# Capillary upper bound on the tin sheet radius: limits and scaling

## 1. Premises and dimensionless groups

A pre-pulse sets a spherical drop of radius $R_0$ in motion. It ends at $t=0$, before the shape has changed.

- The liquid is incompressible and Newtonian, with density $\rho$, viscosity $\eta$ and constant surface tension $\sigma$.
- The drop is in vacuum. For $t>0$ there is no external force, energy supply or evaporation.
- The deformation energy $E_d$ is the kinetic energy at $t=0$ in the centre-of-mass frame. The energy of translation is constant and drops out.
- A sheet of radius $R$ is a body whose projection along the laser axis $z$ covers a disc of radius $R$ without holes.

The six quantities $R,R_0,E_d,\sigma,\rho,\eta$ contain three dimensions, so they form three groups:

$$r=\frac{R}{R_0},\qquad \varepsilon=\frac{E_d}{E_s},\qquad \mathrm{Oh}=\frac{\eta}{\sqrt{\rho\sigma R_0}},$$

with $E_s=4\pi\sigma R_0^2$. The time scale is $t_c=\sqrt{\rho R_0^3/\sigma}$, and $\tau=t/t_c$. For a given pattern of initial flow, the largest $r$ is a function of $\varepsilon$ and the Ohnesorge number Oh. At $\eta=0$ it cannot depend on $\rho$, because no group containing $\rho$ remains.

## 2. The bound

Let $k$ be the kinetic energy in the centre-of-mass frame and $q$ the heat dissipated so far, both in units of $E_s$. Let $s=A/(4\pi R_0^2)$, where $A$ is the total surface area. Energy conservation reads

$$s+k+q=1+\varepsilon,\qquad k\ge0,\quad q\ge0. \tag{1}$$

Each line parallel to $z$ through the projected disc crosses the surface at least twice. With $n_z$ the axial component of the unit normal,

$$A>\oint |n_z|\,dA\ge 2\pi R^2 .$$

The first inequality is strict, since a bounded body of nonzero volume has surface on which $|n_z|<1$. Hence $s>r^2/2$, and (1) gives $r<b$ with $b=\sqrt{2(1+\varepsilon)}$:

$$\boxed{R<R_{\max}=bR_0=R_0\sqrt{2+\frac{E_d}{2\pi\sigma R_0^2}}} \tag{2}$$

The bound holds for any flow, viscosity and thickness profile that meet the premises. The term 2 is the initial surface of the sphere, shared between two faces.

Two consequences follow. Reaching a radius $R$ requires $E_d>2\pi\sigma(R^2-2R_0^2)$. If all the liquid lies within the disc, its mean thickness $4R_0/(3r^2)$ exceeds $2R_0/[3(1+\varepsilon)]$.

## 3. Small and large energy

The binomial series gives

$$b=\sqrt2\left(1+\frac{\varepsilon}{2}-\frac{\varepsilon^2}{8}+\dots\right)\quad(\varepsilon\ll1),$$

$$b=\sqrt{2\varepsilon}\left(1+\frac{1}{2\varepsilon}+\dots\right)\quad(\varepsilon\gg1).$$

The leading terms cross at $\varepsilon=1$, where $E_d=E_s$ and $b=2$. With $E_d$, $\sigma$ and $R_0$ as independent variables, the local exponents are

$$\frac{\partial\ln R_{\max}}{\partial\ln E_d}=-\frac{\partial\ln R_{\max}}{\partial\ln\sigma}=\frac{\varepsilon}{2(1+\varepsilon)},\qquad \frac{\partial\ln R_{\max}}{\partial\ln R_0}=\frac1{1+\varepsilon}.$$

At large $\varepsilon$, $R_{\max}\to\sqrt{E_d/(2\pi\sigma)}$, independent of the drop size. At $\varepsilon=0$ the isoperimetric inequality forces the drop to stay spherical, so the bound is too large by a factor $\sqrt2$.

## 4. The cost of shape

Within a family of shapes of fixed volume, the greatest radius allowed by (1) is the largest root of $s(r)=1+\varepsilon$.

### Oblate spheroid

The semi-axes are $rR_0$, $rR_0$ and $R_0/r^2$. The area is

$$s(r)=\int_0^1\sqrt{r^4u^2+\frac{1-u^2}{r^2}}\,du=\frac{r^2}{2}+\frac{\operatorname{arcosh}r^3}{2r\sqrt{r^6-1}}. \tag{3}$$

The integrand is convex in $\ln r$ and the sphere is the minimum, so there is one root $r_s>1$.

**Small $\varepsilon$.** Put $m=1-r^{-6}$ and $\delta=r-1$. Then

$$s=r^2\left(1-\frac m3-\frac{m^2}{15}-\frac{m^3}{35}-\dots\right)=1+\frac85\delta^2-\frac{88}{105}\delta^3+\dots$$

Inversion gives

$$r_s=1+\delta_0+\frac{11}{42}\delta_0^2+\dots,\qquad \delta_0=\sqrt{\frac{5\varepsilon}{8}}. \tag{4}$$

The deformation grows as $\sqrt\varepsilon$, because the area is stationary at the sphere.

**Large $\varepsilon$.** Here $s\simeq r^2/2+\ln(2r^3)/(2r^4)$, so

$$r_s\simeq b-\frac{\ln(2b^3)}{2b^5}.$$

The gap $b-r_s$ tends to zero. Energy and volume alone therefore cannot give a bound with a smaller leading term than (2).

The gap between the bound $b$ and the spheroid radius $r_s$, plotted against $\varepsilon$, closes quickly: it is 1 % at $\varepsilon$ = 1.78, where both still lie well above their common limit $\sqrt{2\varepsilon}$. Towards small energy the curves separate, because $b$ levels off at $\sqrt2$ while $r_s$ follows the series (4) down to 1. No other parameter enters, so the curves hold for any drop.

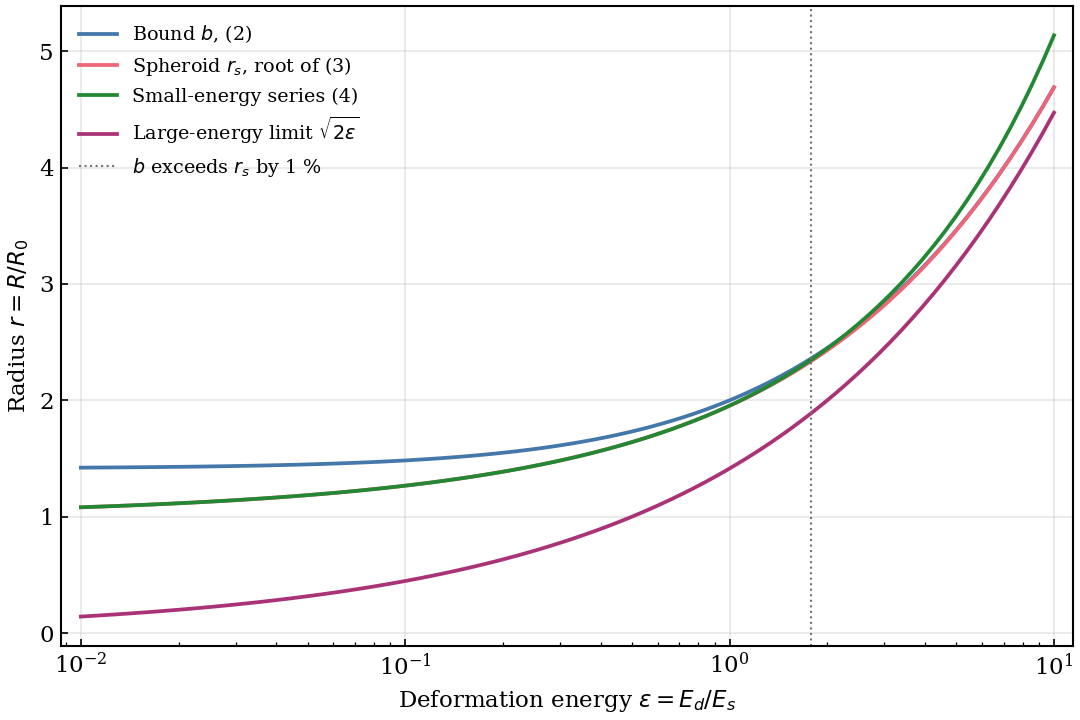

### Disc with a square edge

A cylinder of thickness $4R_0/(3r^2)$ has $s=r^2/2+2/(3r)$. This is least at $r^3=2/3$, where $s=(3/2)^{1/3}$. The shape is thus inaccessible for $\varepsilon$ below $\varepsilon_c=(3/2)^{1/3}-1$, which is 0.145.

Above that threshold the radius is the largest root of $r^3-b^2r+4/3=0$:

$$r_d=\frac{2b}{\sqrt3}\cos\left[\frac13\arccos\left(-\frac{2\sqrt3}{b^3}\right)\right]=b-\frac{2}{3b^2}-\frac{2}{3b^5}-\dots \tag{5}$$

The series is for large $b$. It follows on putting $r=b(1+y)$, so that $2y+3y^2+y^3=-4/(3b^3)$, and iterating.

The bound exceeds $r_s$ by 1 % at $\varepsilon$ = 1.78, and exceeds $r_d$ by 1 % at $\varepsilon$ = 7.36. At higher energy the relative gaps are smaller.

### Sheet with a rim

Let a fixed fraction $f$ of the volume form a torus of outer radius $rR_0$ and tube radius $\alpha R_0$, spanned by a flat film. Its volume gives $2\pi^2(r-\alpha)\alpha^2=4\pi f/3$, so $\alpha\simeq\sqrt{2f/(3\pi r)}$ at large $r$. Film and torus contribute

$$s=\frac{(r-2\alpha)^2}{2}+\pi(r-\alpha)\alpha=\frac{r^2}{2}+(\pi-2)\alpha(r-\alpha).$$

The junction is a strip of length $O(r)$ and width $O(r^{-2})$, which changes $s$ by $O(1/r)$. Therefore

$$r_{\rm rim}=b-\frac{c_f}{\sqrt b}+O(b^{-2}),\qquad c_f=(\pi-2)\sqrt{\frac{2f}{3\pi}}. \tag{6}$$

At large $b$ a rim costs more radius than a square edge, and a square edge more than a spheroidal taper.

## 5. Inertia and spreading time

Sections 5 and 6 add a model premise: the flow is restricted to $\mathbf u=(\dot R/R)(x,y,-2z)$. This field is free of divergence and carries spheroids into spheroids.

Integrating $\rho u^2/2$ over the spheroid gives, with a prime for $d/d\tau$,

$$k=\frac{g\,r'^2}{15},\qquad g=1+\frac{2}{r^6}.$$

Let $U$ be the initial equatorial speed and $\mathrm{We}=\rho U^2R_0/\sigma$ the Weber number. At $r=1$, $r'^2=\mathrm{We}$, so

$$\varepsilon=\frac{\mathrm{We}}5,\qquad b=\sqrt{2+\frac{2\,\mathrm{We}}{5}}.$$

The energy crossover lies at $\mathrm{We}=5$. Far above it $R_{\max}\simeq\sqrt{2/5}\,Ut_c$, which grows as $R_0^{3/2}$ at fixed $U$.

For $\mathrm{Oh}=0$, (1) gives the time to reach $r_s$:

$$\tau_m=\int_1^{r_s}\sqrt{\frac{g}{15(1+\varepsilon-s)}}\,dr. \tag{7}$$

**Small $\varepsilon$.** Substitute $s-1=8w^2/5$. By (4), $\sqrt{g/3}\,dr=(1-31w/21+\dots)\,dw$, with $w$ running from 0 to $\delta_0$. Then

$$\tau_m\simeq\frac1{\sqrt8}\left(\frac\pi2-\frac{31}{21}\delta_0\right).$$

**Large $\varepsilon$.** Put $s\simeq r^2/2$ and split $\sqrt g=1+(\sqrt g-1)$. The first part integrates to an arcsine, and the second is concentrated at $r$ of order one:

$$\tau_m\simeq\sqrt{\frac2{15}}\left(\frac\pi2-\frac{1-C}{b}\right),\qquad C=\int_1^\infty(\sqrt g-1)\,dr .$$

Numerically $C$ = 0.171. The limits of $\tau_m$ are 0.555 at small energy and 0.574 at large energy. In both regimes the spreading time is set by $t_c$ and is independent of $E_d$ at leading order.

## 6. Viscosity

The strain-rate tensor has eigenvalues $(1,1,-2)\dot R/R$. The dissipation per unit volume is $2\eta$ times the sum of their squares, $12\eta(\dot R/R)^2$. Hence

$$\frac{d}{d\tau}(k+s)=-4\,\mathrm{Oh}\left(\frac{r'}{r}\right)^2. \tag{8}$$

Define the Reynolds number $\mathrm{Re}=\rho UR_0/\eta=\sqrt{5\varepsilon}/\mathrm{Oh}$. Call the first turning radius $r_m=1+\delta_m$.

### Small energy, any Oh

Linearising (8) gives $\delta''+10\,\mathrm{Oh}\,\delta'+8\delta=0$, with $\delta(0)=0$ and $\delta'(0)=\sqrt8\,\delta_0$. With the damping ratio $\zeta=5\,\mathrm{Oh}/\sqrt8$, the first maximum is

$$\delta_m=\delta_0\exp\left(-\frac{\zeta\arccos\zeta}{\sqrt{1-\zeta^2}}\right).$$

For $\zeta>1$ the exponent continues to $-\zeta\operatorname{arcosh}\zeta/\sqrt{\zeta^2-1}$. The limits are

$$\delta_m\simeq\delta_0\left(1-\frac{\pi\zeta}{2}\right)\quad(\zeta\ll1),$$

$$\delta_m\simeq\frac{\mathrm{Re}}{10}\left(1-\frac{\ln(2\zeta)-1/2}{2\zeta^2}\right)\quad(\zeta\gg1).$$

The crossover is critical damping, $\zeta=1$, at Oh = 0.566.

### Large energy, any Re

Let $\varepsilon\to\infty$ at fixed Re. For $r\ll b$, $s/\varepsilon\to0$, and (8) becomes $dk/dr=-4\,\mathrm{Oh}\sqrt{15k/g}\,/r^2$. Its solution is

$$\sqrt{\frac k\varepsilon}=1-\frac{10\sqrt3}{\mathrm{Re}}J(r),\qquad J(r)=\int_1^r\frac{d\xi}{\xi^2\sqrt{g(\xi)}}.$$

The integral converges to $J_\infty$ = 0.914, so the loss occurs while $r$ is of order one. The crossover is $\mathrm{Re}_c=10\sqrt3\,J_\infty$, which is 15.8.

- **Above $\mathrm{Re}_c$.** The kinetic energy $\varepsilon(1-\mathrm{Re}_c/\mathrm{Re})^2$ survives and becomes surface energy. Thus $r_m\simeq\sqrt{2\varepsilon}\,(1-\mathrm{Re}_c/\mathrm{Re})$.
- **Below $\mathrm{Re}_c$.** The drop stops where $J(r_m)=\mathrm{Re}/(10\sqrt3)$, independently of $\sigma$.
- **Small Re.** From $\sqrt3\,J=\delta-2\delta^3/3+\dots$ follows $\delta_m\simeq\mathrm{Re}/10+\tfrac23(\mathrm{Re}/10)^3$. The leading term agrees with the overdamped result above.

### Small Oh, any energy

To first order in Oh, evaluate the heat along the inviscid motion. The turning point moves inward by

$$\Delta r=\frac{4\,\mathrm{Oh}}{(ds/dr)_{r_s}}\int_1^{r_s}\sqrt{\frac{15(1+\varepsilon-s)}{g}}\,\frac{dr}{r^2}. \tag{9}$$

At large $b$, put $s\simeq r^2/2$ and use $\int_1^b\sqrt{1-r^2/b^2}\,r^{-2}dr\simeq1-\pi/(2b)$. Restoring $g$ replaces the leading 1 by $J_\infty$:

$$\Delta r\simeq2\sqrt{30}\,\mathrm{Oh}\left(J_\infty-\frac{\pi}{2b}\right).$$

This loss tends to a constant, whereas the rim loss in (6) falls as $b^{-1/2}$. Their leading terms are equal at

$$b_\times=\left(\frac{c_f}{2\sqrt{30}\,J_\infty\mathrm{Oh}}\right)^2 .$$

Beyond $b_\times$ the viscous term is the larger.

## 7. Residual motion and fragments

Let a fraction $\phi$ of the volume detach as spheres of radius $a$. They add $\phi R_0/a$ to $s$. The projection argument still applies to the remaining sheet, so (1) gives

$$r<b\sqrt{1-\lambda},\qquad \lambda=\frac{k+q+\phi R_0/a}{1+\varepsilon}. \tag{10}$$

For small $\lambda$ the bound is $b(1-\lambda/2-\lambda^2/8-\dots)$. Residual motion, heat and fragment surface each lower it.

Fragments with speed $v$ in the centre-of-mass frame contribute $\phi\rho R_0v^2/(6\sigma)$ to $k$. Their kinetic and surface energies are equal at $\rho v^2a/\sigma=6$; smaller fragments cost mainly surface energy.

For $v=U$ and $\varepsilon=\mathrm{We}/5$, their kinetic term is $5\phi\varepsilon/6$. At fixed $\phi$ and $a$, their share of $\lambda$ then tends to $5\phi/6$ as $\varepsilon\to\infty$. This relative loss persists, while those from shape, and from viscosity at fixed Oh, vanish.

## 8. Numbers for a weak pre-pulse

The drop diameter is 50 µm. Liquid tin is represented by a model liquid with assumed values $\rho$ = 7000 kg/m³, $\sigma$ = 0.5 N/m and $\eta$ = 0.002 Pa s. The weak pre-pulse supplies an assumed $E_d$ = 40 nJ. All results below belong to this model.

The scales are $E_s$ = 3.93 nJ, $t_c$ = 14.8 µs and Oh = 0.00676. The energy group is $\varepsilon$ = 10.2, above the crossover. In the flow of Section 5 this means $U$ = 12.1 m/s, We = 50.9 and Re = 1060.

Equation (2) gives $b$ = 4.73, that is **$R_{\max}$ = 118 µm**. The mean thickness of the unfragmented sheet exceeds 1.49 µm. The local exponent in $E_d$ is 0.455, against the limit 1/2. Equation (7) gives a spreading time of 7.56 µs, and its large-energy form gives 7.54 µs.

Varying the energy for the same drop:

| $\varepsilon$ | $E_d$ (nJ) | Bound $b$ | Spheroid $r_s$ | Square edge $r_d$ |
|---|---|---|---|---|
| 0.01 | 0.0393 | 1.421 | 1.081 | inaccessible |
| 0.1 | 0.393 | 1.483 | 1.266 | inaccessible |
| 1 | 3.93 | 2.000 | 1.953 | 1.806 |
| 10 | 39.3 | 4.690 | 4.689 | 4.660 |
| 100 | 393 | 14.213 | 14.213 | 14.209 |

Now return to $E_d$ = 40 nJ and take one effect at a time. Assume a rim fraction $f$ = 0.5. Assume fragments with $\phi$ = 0.1, $a$ = 2.5 µm and $v=U$.

| Effect | Loss of radius (µm) |
|---|---|
| Spheroidal taper, root of (3) | 0.028 |
| Square edge, (5) | 0.75 |
| Viscosity, (9), measured from $r_s$ | 1.1 |
| Rim, leading term of (6) | 4.3 |
| Fragment surface and motion, (10) | 10 |

For these parameters the fragments cost most, followed by the rim. The leading viscous term overtakes the rim term at $b_\times$ = 30, or $\varepsilon$ = 450, above the energy of this pre-pulse. Since $\sqrt5/\mathrm{Oh}>\mathrm{Re}_c$, this drop lies above the viscous crossover for every $\varepsilon\ge1$.